Symmetric and antisymmetric stretches of a surface dihydride

RESULT

An XH₂ group, with X = Si or Ge, has two bonds of equal length that enclose the angle φ. Let m be the mass of hydrogen and M the mass of X. Let s₁ and s₂ be the elongations of the two bonds, and let the stretching energy be

V = ½ f (s₁² + s₂²) + f′ s₁ s₂.

Here f is the stretch constant of one bond and f′ is the coupling constant of the two bonds. The angular frequencies of the symmetric stretch (s₁ = s₂) and of the antisymmetric stretch (s₁ = −s₂) are given by

ωₛ² = (f + f′) Gₛ, with Gₛ = 1/m + (1 + cos φ)/M,
ωₐ² = (f − f′) Gₐ, with Gₐ = 1/m + (1 − cos φ)/M.

The squared frequencies differ by

ωₐ² − ωₛ² = −2 [ f′ (1/m + 1/M) + f cos φ / M ].

The antisymmetric stretch is therefore the higher one if and only if

f′ < f₀, with f₀ = −f m cos φ / (M + m).

Two known frequencies determine both force constants:

f = ½ (ωₛ²/Gₛ + ωₐ²/Gₐ), f′ = ½ (ωₛ²/Gₛ − ωₐ²/Gₐ).

Wavenumbers follow from ν = ω/(2πc), where c is the speed of light.

PREMISES

(a) The nuclei move classically, with displacements so small that the energy is quadratic in them. The group is in equilibrium at zero displacement, so the energy has no linear terms.

(b) The energy depends on the two bond lengths alone. Bending forces, forces from the back bonds of X and forces from neighbouring groups are left out. Bending and back bonds are restored, one at a time, in the two extensions below.

(c) The two bonds are equivalent, 0 < φ < π, and f > |f′|. The last condition makes V positive for every nonzero pair s₁, s₂, because V = ¼ (f + f′)(s₁ + s₂)² + ¼ (f − f′)(s₁ − s₂)².

PROOF

Step 1. Elongations in terms of displacements.

Let e₁ and e₂ be the unit vectors from X to the two hydrogen atoms at equilibrium, so that e₁·e₂ = cos φ. Let U be the displacement vector of X, and let u₁ and u₂ be those of the hydrogen atoms. With the equilibrium bond length r, the length of bond 1 is

|r e₁ + u₁ − U| = r + e₁·(u₁ − U) + terms of second order.

The second-order terms would enter V at third order, which premise (a) drops. Hence

s₁ = e₁·(u₁ − U), s₂ = e₂·(u₂ − U).

Displacements perpendicular to the plane of the group do not enter these expressions, so the stretching problem is planar.

Step 2. Forces.

Define the bond tensions

F₁ = ∂V/∂s₁ = f s₁ + f′ s₂, F₂ = ∂V/∂s₂ = f s₂ + f′ s₁.

The force on each atom is minus the gradient of V with respect to its displacement. Newton's law then gives, with two dots for the second time derivative,

m ü₁ = −F₁ e₁,
m ü₂ = −F₂ e₂,
M Ü = F₁ e₁ + F₂ e₂.

The three right-hand sides add up to zero, as conservation of total momentum requires.

Step 3. Equations for the elongations.

Differentiate s₁ twice and insert the accelerations:

s̈₁ = e₁·ü₁ − e₁·Ü
 = −F₁/m − (F₁ + F₂ cos φ)/M
 = −(1/m + 1/M) F₁ − (cos φ/M) F₂.

Exchanging the labels gives

s̈₂ = −(1/m + 1/M) F₂ − (cos φ/M) F₁.

The term with cos φ is a coupling through motion: tension in one bond accelerates X, and this acceleration has a component along the other bond.

Step 4. Separation.

Add the two equations and use F₁ + F₂ = (f + f′)(s₁ + s₂):

d²(s₁ + s₂)/dt² = −[1/m + (1 + cos φ)/M] (f + f′)(s₁ + s₂).

Subtract them and use F₁ − F₂ = (f − f′)(s₁ − s₂):

d²(s₁ − s₂)/dt² = −[1/m + (1 − cos φ)/M] (f − f′)(s₁ − s₂).

Each line is the equation of a harmonic oscillator. Both coefficients are positive by premise (c), and they are the stated ωₛ² and ωₐ². Setting s₁ − s₂ = 0 leaves the symmetric stretch, and setting s₁ + s₂ = 0 leaves the antisymmetric one.

Step 5. Splitting and order.

Write A = 1/m + 1/M and B = cos φ/M. Then

ωₐ² − ωₛ² = (f − f′)(A − B) − (f + f′)(A + B) = −2 (f′A + fB).

This is the stated difference. It is positive when f′A < −fB. Since A = (M + m)/(mM), division by A gives f′ < −f m cos φ/(M + m), which is the stated criterion.

For f′ = 0 the sign of the splitting is that of −cos φ, so an obtuse angle puts the antisymmetric stretch higher. A positive f′ works against this order and reverses it when f′ exceeds f₀. In the limit M → ∞ the difference becomes −2f′/m, and the splitting is then due to f′ alone.

Step 6. Inversion.

The two frequency formulas give f + f′ = ωₛ²/Gₛ and f − f′ = ωₐ²/Gₐ. Half their sum is f, and half their difference is f′.

EXTENSION 1: BENDING FORCES

Let n₁ and n₂ be unit vectors in the plane of the group, perpendicular to e₁ and e₂ respectively, each pointing in the direction in which its hydrogen atom moves when the angle opens. To first order the change of the angle, multiplied by r, is

β = n₁·(u₁ − U) + n₂·(u₂ − U).

Place the bisector of the angle along z and the perpendicular in-plane direction along x. The components (x, z) are

e₁ = (sin ½φ, cos ½φ), e₂ = (−sin ½φ, cos ½φ),
n₁ = (cos ½φ, −sin ½φ), n₂ = (−cos ½φ, −sin ½φ).

They yield

e₁·n₁ = e₂·n₂ = 0, e₁·n₂ = e₂·n₁ = −sin φ, |n₁ + n₂|² = 2(1 − cos φ).

Add to V the energy ½ κ β² + η β (s₁ + s₂), with a bending constant κ > 0 and a stretch-bend constant η. The equivalence of the bonds requires the same η for both. The tensions become F₁ = f s₁ + f′ s₂ + η β and F₂ = f s₂ + f′ s₁ + η β. The bending force is T = ∂V/∂β = κ β + η (s₁ + s₂). It adds −T n₁ and −T n₂ to the forces on the hydrogen atoms and T (n₁ + n₂) to the force on X. Repeating Step 3 gives

s̈₁ = −(1/m + 1/M) F₁ − (cos φ/M) F₂ + (sin φ/M) T,
s̈₂ = −(1/m + 1/M) F₂ − (cos φ/M) F₁ + (sin φ/M) T,
β̈ = −g T + (sin φ/M)(F₁ + F₂), with g = 2/m + 2(1 − cos φ)/M.

In s̈₁ − s̈₂ the terms in T cancel, and F₁ − F₂ does not contain η. The formula for ωₐ therefore remains valid with bending forces present.

The symmetric stretch does couple to the bend. For η = 0 the equations are

d²(s₁ + s₂)/dt² = −λₛ (s₁ + s₂) + (2 sin φ/M) κ β,
β̈ = −λ_b β + (sin φ/M)(f + f′)(s₁ + s₂),

where λₛ = (f + f′) Gₛ and λ_b = g κ. For motion at squared frequency λ, each second derivative equals −λ times its variable. A nonzero solution then requires

(λ − λₛ)(λ − λ_b) = C, with C = 2 κ (f + f′) sin² φ / M².

The upper root is

λ = ½ [ λₛ + λ_b + √((λₛ − λ_b)² + 4C) ].

Because C > 0, this root lies above both λₛ and λ_b. When λₛ > λ_b, the upper root belongs to the stretch, since it tends to λₛ as C → 0. Under this condition, bending with η = 0 raises the symmetric stretch.

EXTENSION 2: BACK BONDS

Return to premise (b), but let springs tie X to a fixed lattice. They exert the force −K₁ U_z along the bisector and −K₂ U_x along the perpendicular in-plane direction, with K₁ and K₂ positive.

In the symmetric stretch F₁ = F₂, so the bonds pull X along z with the force 2F₁ cos ½φ. For motion at squared frequency λ, Ü_z = −λ U_z, and Newton's law becomes

(M − K₁/λ) Ü_z = 2F₁ cos ½φ.

Compared with Step 2, M has been replaced by M − K₁/λ. In the antisymmetric stretch F₂ = −F₁, the pull 2F₁ sin ½φ is along x, and M is replaced by M − K₂/λ. Both cases therefore take the form

λ = P [ 1/m + q/(M − K/λ) ],

with P = f + f′, q = 1 + cos φ and K = K₁ for the symmetric stretch, and with P = f − f′, q = 1 − cos φ and K = K₂ for the antisymmetric stretch. Clearing the fraction gives

λ² − (λ₀ + K/M) λ + P K/(mM) = 0, with λ₀ = P (1/m + q/M).

At λ = λ₀ and at λ = K/M the left-hand side has the same value, −P K q/M², which is negative. The upper root therefore exceeds both λ₀ and K/M. When K/M < λ₀, the upper root belongs to the stretch, since it tends to λ₀ as K → 0. Back bonds that meet this condition in both cases raise both stretches.

NUMERICAL ILLUSTRATION: SiH₂ ON HF-TREATED Si(100)

Consider a model SiH₂ group standing on an HF-treated Si(100) surface. The given masses are m = 1.00783 amu and M = 27.97693 amu. The assumed parameters are the angle φ = 109.5°, the stretch constant f = 260 N/m and the coupling constant f′ = 1 N/m. The frequencies below are those of the model.

The inverse-mass factors are

Gₛ = 1.0160 amu⁻¹,
Gₐ = 1.0399 amu⁻¹.

The angular frequencies are

ωₛ = 3.9962 × 10¹⁴ rad/s,
ωₐ = 4.0274 × 10¹⁴ rad/s.

The corresponding wavenumbers are

symmetric stretch: νₛ = 2121.5 cm⁻¹,
antisymmetric stretch: νₐ = 2138.1 cm⁻¹,
splitting: νₐ − νₛ = 16.5 cm⁻¹.

The coupling constant at which the two stretches would coincide is f₀ = 3.02 N/m. The assumed f′ is smaller, so the antisymmetric stretch is the higher one. With f′ set to zero and the other parameters unchanged, the splitting would be 24.7 cm⁻¹. The positive coupling constant reduces it to the value above.

The wavenumbers νₛ and νₐ are plotted against the coupling constant f′, without bending forces or back bonds, for fixed f = 260 N/m, φ = 109.5° and the given masses. The symmetric stretch rises with f′ and the antisymmetric stretch falls. They cross at f₀, marked by the vertical line, and beyond it the symmetric stretch is the higher one.

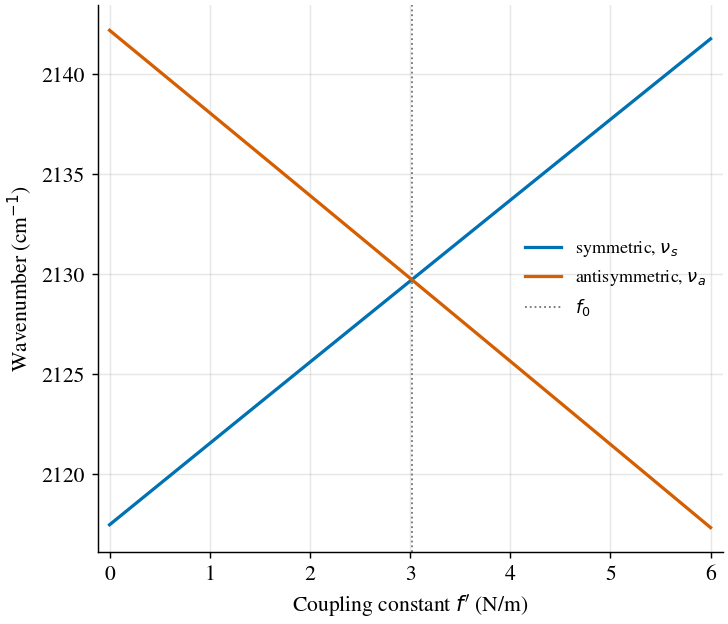

For the first extension take an assumed bending constant κ = 25 N/m and η = 0. The condition λₛ > λ_b is then met. The symmetric stretch rises by 0.28 cm⁻¹ and the antisymmetric stretch stays where it is. The splitting falls by the same amount, which is less than a tenth of its value.

For the second extension, without bending forces, take assumed back-bond constants K₁ = 100 N/m and K₂ = 30 N/m. They meet the condition K/M < λ₀ in both cases. The symmetric stretch rises by 0.34 cm⁻¹ and the antisymmetric stretch by 0.20 cm⁻¹. The splitting becomes 16.4 cm⁻¹, a change of less than a tenth of its original value.